# Why is the first-order recoil shift of a Dirac–Coulomb level equal to $(m^2-E^2)/2M$?

For a hydrogen-like ion with a point nucleus of mass $M$, the nuclear recoil at the Breit level is described by the operator (with $\hbar=c=1$)

$$H_M=\frac{\mathbf p^2}{2M}-\frac{Z\alpha}{2Mr}\left[\boldsymbol\alpha+(\boldsymbol\alpha\cdot\hat{\mathbf r})\,\hat{\mathbf r}\right]\cdot\mathbf p .$$

The Grotch–Yennie formula says that its expectation value in a Dirac state of energy $E=mf$ is

$$\langle H_M\rangle=\frac{m^2-E^2}{2M}=-\frac{m^2}{M}\left[(f-1)+\frac{(f-1)^2}{2}\right].$$

Both terms of the operator contain derivatives of the wave function, yet the result contains nothing about the state except its energy. Where does the operator come from, and how does one get the closed form without expanding in $Z\alpha$? Does the shift split $2s_{1/2}$ from $2p_{1/2}$? And what does it give for the ground state of Pb$^{81+}$?

---

## Answer

The closed form follows from the Dirac equation and two virial relations. One relation makes the Coulomb potential cancel between the two terms of $H_M$, and the other expresses what remains through the energy.

### 1. Conventions and premises

I use $\hbar=c=1$ and Heaviside–Lorentz units, so that $\alpha=e^2/4\pi$ with $e>0$, and I abbreviate

$$a\equiv Z\alpha .$$

The bold $\boldsymbol\alpha$ and $\beta$ are the Dirac matrices in the standard representation, with $\alpha_k\alpha_l+\alpha_l\alpha_k=2\delta_{kl}$, $\alpha_k\beta+\beta\alpha_k=0$ and $\beta^2=1$. Repeated Cartesian indices $k,l$ are summed. The vector $\mathbf r$ points from the nucleus to the electron, and $\hat{\mathbf r}=\mathbf r/r$. The electron energy $E$ includes the rest mass.

The premises are these.

1. The electron is a single Dirac particle of mass $m$ and charge $-e$. The nucleus is a spinless point charge $Ze$ with the nonrelativistic kinetic energy $\mathbf p_N^2/2M$.
2. In the Coulomb gauge, the two particles interact through the Coulomb potential and through the transverse vector potential. The latter is taken without retardation, and the Hamiltonian is kept linear in it. This instantaneous exchange of one transverse photon is what "Breit level" means here.
3. The energy is calculated to first order in $1/M$, in the frame where the total momentum vanishes.
4. The state is bound, and $0<a<\sqrt3/2$.

### 2. The recoil operator

A nucleus with velocity $\mathbf v$ carries the current $\mathbf J=Ze\,\mathbf v\,\delta^3(\mathbf r)$. By premise 2 its vector potential obeys $-\nabla^2\mathbf A=\mathbf J_T$, where $\mathbf J_T=\mathbf J-\nabla\,\nabla^{-2}(\nabla\cdot\mathbf J)$ is the transverse part of the current. Since $\nabla^2(1/r)=-4\pi\delta^3(\mathbf r)$, this equation reads

$$-\nabla^2A_k=Ze\,v_l\left[\delta_{kl}\,\delta^3(\mathbf r)+\partial_k\partial_l\frac1{4\pi r}\right].$$

With $\nabla^2r=2/r$, the solution that vanishes at infinity is $A_k=(Ze/4\pi)\,T_{kl}v_l$, where

$$T_{kl}=\frac{\delta_{kl}}{r}-\frac12\,\partial_k\partial_l r=\frac{\delta_{kl}+\hat r_k\hat r_l}{2r}.\tag{1}$$

The second form uses $\partial_l r=\hat r_l$ and $\partial_k\hat r_l=(\delta_{kl}-\hat r_k\hat r_l)/r$. The first form shows that the gauge condition holds:

$$\partial_kT_{kl}=\partial_l\frac1r-\frac12\,\partial_l\nabla^2r=0 .$$

For the charge $-e$, minimal coupling replaces $\boldsymbol\alpha\cdot\mathbf p_e$ by $\boldsymbol\alpha\cdot(\mathbf p_e+e\mathbf A)$. The added energy is $e\,\boldsymbol\alpha\cdot\mathbf A=\mathbf D\cdot\mathbf v$, with

$$D_k=a\,T_{kl}\,\alpha_l,\qquad \mathbf D=\frac{a}{2r}\left[\boldsymbol\alpha+(\boldsymbol\alpha\cdot\hat{\mathbf r})\,\hat{\mathbf r}\right].\tag{2}$$

This term is already linear in the transverse potential, so by premise 2 the velocity in it is $\mathbf v=\mathbf p_N/M$. The two-body Hamiltonian is therefore

$$H_{\rm tot}=M+\boldsymbol\alpha\cdot\mathbf p_e+\beta m+V+\frac{\mathbf p_N^2}{2M}+\frac{\mathbf D\cdot\mathbf p_N}{M},\qquad V=-\frac ar .$$

The interaction depends on the positions through $\mathbf r$ alone, so the total momentum $\mathbf p_e+\mathbf p_N$ is conserved. A state of zero total momentum is a function of $\mathbf r$, and on it $\mathbf p_e=\mathbf p$ and $\mathbf p_N=-\mathbf p$, with $\mathbf p=-i\nabla$. Hence $H_{\rm tot}=M+H+H_M$, where

$$H=\boldsymbol\alpha\cdot\mathbf p+\beta m+V,\qquad H_M=\frac{\mathbf p^2-2\,\mathbf D\cdot\mathbf p}{2M}.\tag{3}$$

This is the operator in the question. Its first term is the kinetic energy of the nucleus, and its second is the magnetic interaction between the electron and the moving nucleus. Because $\nabla\cdot\mathbf D=0$, we have $\mathbf D\cdot\mathbf p=\mathbf p\cdot\mathbf D$, so the order of the factors is immaterial.

### 3. The unperturbed states

The bound solutions of $H\psi=E\psi$ are the Dirac–Coulomb states

$$\psi=\frac1r\begin{pmatrix}G(r)\,\Omega_{\kappa}\\ iF(r)\,\Omega_{-\kappa}\end{pmatrix},\qquad\int_0^\infty(G^2+F^2)\,dr=1 .\tag{4}$$

Here $\Omega_\kappa$ is a normalised spherical spinor, whose magnetic quantum number I suppress, and $\kappa=\mp(j+\tfrac12)$ for $j=\ell\pm\tfrac12$. With the principal quantum number $n$, Sommerfeld's formula gives

$$E=mf,\qquad f=\left[1+\frac{a^2}{(n_r+\gamma)^2}\right]^{-1/2},\qquad\gamma=\sqrt{\kappa^2-a^2},\qquad n_r=n-|\kappa| .\tag{5}$$

The real radial functions $G$ and $F$ are polynomials multiplied by $r^\gamma e^{-\lambda r}$, with $\lambda=\sqrt{m^2-E^2}$. Thus $\psi$ decays exponentially at infinity and behaves as $r^{\gamma-1}$ at the origin.

Premise 4 gives $\gamma>\tfrac12$ for every $\kappa$. The most singular expectation values below are those of $\mathbf p^2$, $\mathbf D\cdot\mathbf p$ and $V^2$. Their radial integrands grow at most as $r^{2\gamma-2}$ at the origin, so they converge.

The levels are degenerate, so we must check that first-order perturbation theory reduces to diagonal elements. The operator $H_M$ is a rotational scalar. It is also even under parity, which reverses each of $\boldsymbol\alpha$, $\hat{\mathbf r}$ and $\mathbf p$. It therefore has no matrix elements between states that differ in $\kappa$ or in the magnetic quantum number. At fixed $\kappa$, the energy (5) increases strictly with $n_r$. Hence $H_M$ is diagonal within each degenerate level, and by premise 3 the shift is

$$\Delta E=\langle\psi|H_M|\psi\rangle\equiv\langle H_M\rangle .$$

### 4. Two virial relations

A virial relation has the form $\langle i[H,O]\rangle=0$ for some operator $O$. Since $\psi$ can be singular at the origin, the surface term has to be examined for each $O$.

For any two spinors $\psi$ and $\chi$, the product rule gives

$$\psi^\dagger(\boldsymbol\alpha\cdot\mathbf p\,\chi)-(\boldsymbol\alpha\cdot\mathbf p\,\psi)^\dagger\chi=-i\,\nabla\cdot(\psi^\dagger\boldsymbol\alpha\,\chi).\tag{6}$$

The same holds with $H$ in place of $\boldsymbol\alpha\cdot\mathbf p$, because the Hermitian matrix $\beta m+V$ drops out of the difference. Take $\chi=O\psi$ and use $H\psi=E\psi$. The left side then becomes $\psi^\dagger(H-E)O\psi=\psi^\dagger[H,O]\psi$. Integrating over $r>\varepsilon$ with Gauss's theorem gives

$$\langle i[H,O]\rangle=-\lim_{\varepsilon\to0}\;\varepsilon^2\oint_{r=\varepsilon}d\Omega\;\psi^\dagger(\boldsymbol\alpha\cdot\hat{\mathbf r})\,O\psi .\tag{7}$$

For $O=\mathbf r\cdot\mathbf p$, the function $O\psi$ is of order $r^{\gamma-1}$ and the surface term is of order $\varepsilon^{2\gamma}$. For $O=\hat{\mathbf r}\cdot\mathbf p$, the function $O\psi$ is of order $r^{\gamma-2}$ and the surface term is of order $\varepsilon^{2\gamma-1}$. Both vanish in the limit, because $\gamma>\tfrac12$.

The commutators follow from two elementary ones, in which $w$ is any scalar function of position:

$$i[H,w]=\boldsymbol\alpha\cdot\nabla w,\qquad i[H,p_k]=-\partial_kV .\tag{8}$$

**First relation.** Take $O=\mathbf r\cdot\mathbf p$. The Coulomb potential satisfies $\mathbf r\cdot\nabla V=-V$, so

$$i[H,\mathbf r\cdot\mathbf p]=\boldsymbol\alpha\cdot\mathbf p-\mathbf r\cdot\nabla V=\boldsymbol\alpha\cdot\mathbf p+V=H-\beta m .$$

The expectation value of the left side is zero, and therefore

$$\langle\beta\rangle=\frac Em .\tag{9}$$

**Second relation.** Take $O=\hat{\mathbf r}\cdot\mathbf p=\hat r_kp_k$. Applying (8) to each factor gives

$$i[H,\hat r_kp_k]=(\boldsymbol\alpha\cdot\nabla\hat r_k)\,p_k-\frac{dV}{dr}.$$

With $dV/dr=a/r^2$, the vanishing of the expectation value yields

$$\left\langle(\boldsymbol\alpha\cdot\nabla\hat r_k)\,p_k\right\rangle=a\left\langle\frac1{r^2}\right\rangle .\tag{10}$$

### 5. The expectation value

Write the Dirac equation as

$$\boldsymbol\alpha\cdot\mathbf p\,\psi=W\psi,\qquad W\equiv E-\beta m-V .$$

The matrix $W$ is Hermitian, contains no derivatives and commutes with $V$.

**Kinetic term.** The anticommutation relations give $\mathbf p^2=(\boldsymbol\alpha\cdot\mathbf p)^2$. Use (6) with $\chi=\boldsymbol\alpha\cdot\mathbf p\,\psi$ to move one factor onto the left spinor. The surface term is again of order $\varepsilon^{2\gamma-1}$ and vanishes, so

$$\langle\mathbf p^2\rangle=\int d^3r\,(W\psi)^\dagger(W\psi)=\langle W^2\rangle .\tag{11}$$

**Magnetic term.** Insert the first form of (1) into (2):

$$D_k=\frac ar\,\alpha_k-\frac a2\,\alpha_l\,\partial_l\partial_kr=-V\alpha_k-\frac a2\,\boldsymbol\alpha\cdot\nabla\hat r_k .$$

Multiplying by $p_k$ from the right gives

$$\mathbf D\cdot\mathbf p=-V\,\boldsymbol\alpha\cdot\mathbf p-\frac a2\,(\boldsymbol\alpha\cdot\nabla\hat r_k)\,p_k .$$

In the first term, $\boldsymbol\alpha\cdot\mathbf p$ acts directly on $\psi$ and can be replaced by $W$. The second term is $-a/2$ times the operator in (10). Since $a^2/r^2=V^2$, the result is

$$\langle\mathbf D\cdot\mathbf p\rangle=-\langle VW\rangle-\tfrac12\langle V^2\rangle .\tag{12}$$

**Sum.** Equations (11) and (12) combine into a complete square:

$$\langle\mathbf p^2-2\,\mathbf D\cdot\mathbf p\rangle=\langle W^2+2VW+V^2\rangle=\langle(W+V)^2\rangle=\langle(E-\beta m)^2\rangle .$$

The potential has cancelled. Expanding the square with $\beta^2=1$ and using (9), we get

$$\langle(E-\beta m)^2\rangle=E^2+m^2-2Em\langle\beta\rangle=m^2-E^2 .$$

Divide by $2M$, put $E=mf$, and write $1-f^2=-2(f-1)-(f-1)^2$:

$$\boxed{\;\Delta E=\frac{m^2-E^2}{2M}=-\frac{m^2}{M}\left[(f-1)+\frac{(f-1)^2}{2}\right]\;}\tag{13}$$

This is the Grotch–Yennie formula. Its range of validity is that of premises 1–4, and the evaluation of $\langle H_M\rangle$ has involved no expansion in $Z\alpha$.

### 6. Consequences

**Sign and degeneracy.** A bound state has $0<E<m$, so $\Delta E>0$ and recoil weakens the binding. By (5), $E$ depends on $\kappa$ through $|\kappa|=j+\tfrac12$. The two states with the same $n$ and $j$ and with $\ell=j\pm\tfrac12$ therefore receive the same shift. In particular, $H_M$ leaves $2s_{1/2}$ and $2p_{1/2}$ degenerate at first order in $1/M$.

**Dependence on the quantum numbers.** Equation (5) gives $1-f^2=a^2/[(n_r+\gamma)^2+a^2]$. With $\gamma^2+a^2=\kappa^2$ and $n=n_r+|\kappa|$, this turns (13) into

$$\Delta E=\frac{m^2a^2}{2MN^2},\qquad N^2=n_r^2+2n_r\gamma+\kappa^2=n^2-2n_r\,(|\kappa|-\gamma).\tag{14}$$

For the states with $n_r=0$, which have $j=n-\tfrac12$, this gives $N=n$. Their shift is $m^2a^2/(2Mn^2)$, with no higher powers of $a$.

**Expansion through fourth order.** Since $|\kappa|-\gamma=a^2/(2|\kappa|)+O(a^4)$, we have

$$\frac1{N^2}=\frac1{n^2}+\frac{a^2\,(n-|\kappa|)}{n^4\,|\kappa|}+O(a^4),$$

and hence

$$\Delta E=\frac{m^2}{M}\left[\frac{a^2}{2n^2}+\frac{a^4}{2n^3}\left(\frac1{j+\frac12}-\frac1n\right)+O(a^6)\right].\tag{15}$$

The leading term equals the first-order change of the Bohr energy $-ma^2/2n^2$ when $m$ is replaced by the reduced mass $\mu=mM/(m+M)=m-m^2/M+O(M^{-2})$. The next term depends on $j$, so levels with the same $n$ and different $j$ receive different shifts.

**Reduced-mass form.** Replacing $m$ by $\mu$ in the Dirac binding term $m(f-1)$ changes it by $-(m^2/M)(f-1)$ at first order. This is the first term of (13). The total energy $M+mf+\Delta E$ can therefore be written as

$$E_{\rm tot}=M+m+\mu\,(f-1)-\frac{\mu^2}{2(m+M)}\,(f-1)^2\tag{16}$$

to first order in $1/M$. The last term is the part of the recoil that the reduced-mass substitution misses. Because $f-1=-a^2/2n^2+O(a^4)$, it begins with $-m^2a^4/(8Mn^4)$, which is independent of $j$. Through order $a^4m^2/M$, the recoil correction to the fine-structure intervals is thus given by the replacement of $m$ by $\mu$.

### 7. A direct check with the wave function

The two terms of $H_M$ can also be integrated without the virial relations. The spherical spinors obey

$$(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\Omega_\kappa=-\Omega_{-\kappa},\qquad(\boldsymbol\sigma\cdot\mathbf L)\,\Omega_\kappa=-(\kappa+1)\,\Omega_\kappa,\qquad\mathbf L^2\,\Omega_\kappa=\kappa(\kappa+1)\,\Omega_\kappa .$$

Together with $\boldsymbol\sigma\cdot\mathbf p=(\boldsymbol\sigma\cdot\hat{\mathbf r})(-i\partial_r+i\,\boldsymbol\sigma\cdot\mathbf L/r)$, these relations give the action of the two operators in $\mathbf D\cdot\mathbf p$ on the radial pair in (4). With a prime for $d/dr$,

$$\boldsymbol\alpha\cdot\mathbf p:\quad(G,F)\to\left(-F'+\frac{\kappa F}{r},\;G'+\frac{\kappa G}{r}\right),$$

$$(\boldsymbol\alpha\cdot\hat{\mathbf r})(\hat{\mathbf r}\cdot\mathbf p):\quad(G,F)\to\left(-F'+\frac Fr,\;G'-\frac Gr\right).$$

Add the two, take the scalar product with $(G,F)$, multiply by $a/2r$ and integrate:

$$\langle\mathbf D\cdot\mathbf p\rangle=a\int_0^\infty\left[\frac{FG'-GF'}{r}+\frac{\kappa\,GF}{r^2}\right]dr .\tag{17}$$

The radial form of the Laplacian gives, after one integration by parts,

$$\langle\mathbf p^2\rangle=\int_0^\infty\left[G'^2+F'^2+\frac{\kappa(\kappa+1)\,G^2+\kappa(\kappa-1)\,F^2}{r^2}\right]dr .\tag{18}$$

The ground state has $\kappa=-1$ and $n_r=0$, so that $f=\gamma=\sqrt{1-a^2}$ and $\lambda=ma$. Its radial functions are

$$G=\sqrt{\frac{1+\gamma}{2}}\;u,\qquad F=-\sqrt{\frac{1-\gamma}{2}}\;u,\qquad u=\sqrt{\frac{(2\lambda)^{2\gamma+1}}{\Gamma(2\gamma+1)}}\;r^\gamma e^{-\lambda r}.$$

Euler's integral for the gamma function gives the moments

$$\left\langle\frac1r\right\rangle=\frac\lambda\gamma,\qquad\left\langle\frac1{r^2}\right\rangle=\frac{2\lambda^2}{\gamma(2\gamma-1)} .$$

Since $u'=(\gamma/r-\lambda)u$, the derivative terms in (18) contribute

$$\gamma^2\left\langle\frac1{r^2}\right\rangle-2\gamma\lambda\left\langle\frac1r\right\rangle+\lambda^2=\frac{\lambda^2}{2\gamma-1}.$$

The centrifugal term vanishes for $G$ and contributes $(1-\gamma)\langle r^{-2}\rangle$ for $F$. The kinetic part of the shift is therefore

$$\Delta E_{\rm kin}=\frac{\langle\mathbf p^2\rangle}{2M}=\frac{m^2a^2}{2M}\,\frac{2-\gamma}{\gamma(2\gamma-1)} .\tag{19}$$

In (17), the combination $FG'-GF'$ vanishes because $F$ is proportional to $G$, while $\kappa GF=au^2/2$. Thus $\langle\mathbf D\cdot\mathbf p\rangle=\tfrac12a^2\langle r^{-2}\rangle$, and the magnetic part is

$$\Delta E_{\rm mag}=-\frac{\langle\mathbf D\cdot\mathbf p\rangle}{M}=-\frac{m^2a^2}{2M}\,\frac{2(1-\gamma^2)}{\gamma(2\gamma-1)} .\tag{20}$$

Each part has a pole at $\gamma=\tfrac12$, the boundary set by premise 4. In the sum the numerators combine to $2-\gamma-2(1-\gamma^2)=\gamma(2\gamma-1)$, which cancels the denominator:

$$\Delta E(1s_{1/2})=\frac{m^2a^2}{2M}.\tag{21}$$

This agrees with (13) at $E=m\gamma$, and with (14) at $N=1$.

Compared with their sum (21), the kinetic part (19) and the magnetic part (20) grow much faster in magnitude at high nuclear charge, as the plot against $Z$ in units of $m^2/M$ shows. At small $Z$ the kinetic part is nearly the whole shift, but the two parts cancel more and more on the way to their common pole at $\gamma=\tfrac12$, which lies beyond the plotted range at $Z\approx$ 118.7. The reduced-mass term $(m^2/M)(1-\gamma)$ stays close to the full shift and slightly above it, even for lead, marked at $Z$ = 82.

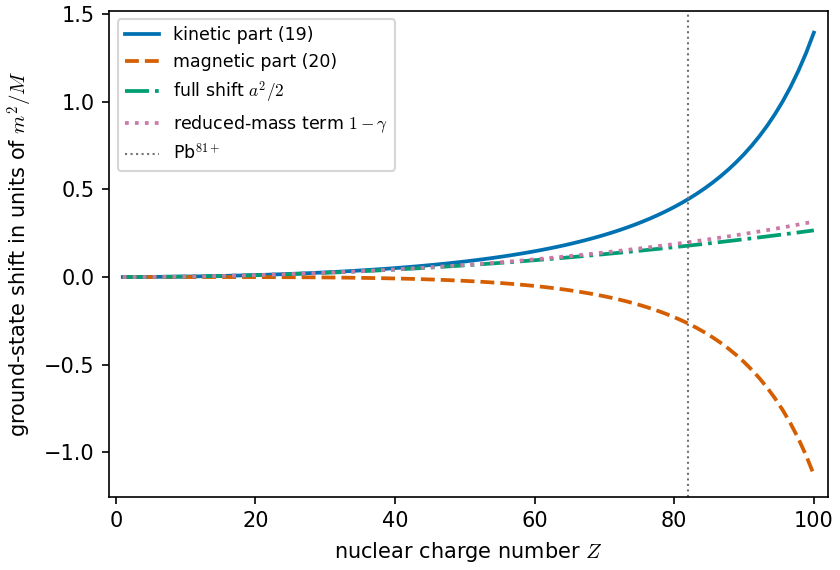

### 8. The ground state of Pb$^{81+}$

Take as given the charge number $Z$ = 82 and a nuclear mass of 208 amu, with the nucleus a spinless point charge as in premise 1. Then $a$ = 0.59838 and $f=\gamma$ = 0.80121, so premise 4 is satisfied. With $c$ restored, the Dirac binding energy is $mc^2(1-\gamma)$ = 101.6 keV, and the energy scale of the recoil is $m^2c^2/M$ = 1.348 eV.

The shift can be split by operator, as in (19) and (20), or into the two terms of (13):

| Splitting | Contribution | Value (eV) |
|---|---|---|
| By operator | Nuclear kinetic energy, (19) | 0.5993 |
| By operator | Magnetic interaction, (20) | -0.3580 |
| By the terms of (13) | Reduced-mass term, $-(m^2c^2/M)(f-1)$ | 0.2679 |
| By the terms of (13) | Remainder, $-(m^2c^2/2M)(f-1)^2$ | -0.0266 |

The magnetic interaction cancels 59.7 % of the kinetic part. The reduced-mass term taken alone exceeds the full shift by the factor $2/(1+\gamma)$ = 1.110. Both pairs add up to the value of (21), so the Breit-level recoil raises the point-nucleus ground level of Pb$^{81+}$ by

**$\Delta E=(Z\alpha)^2m^2c^2/2M$ = 0.2413 eV.**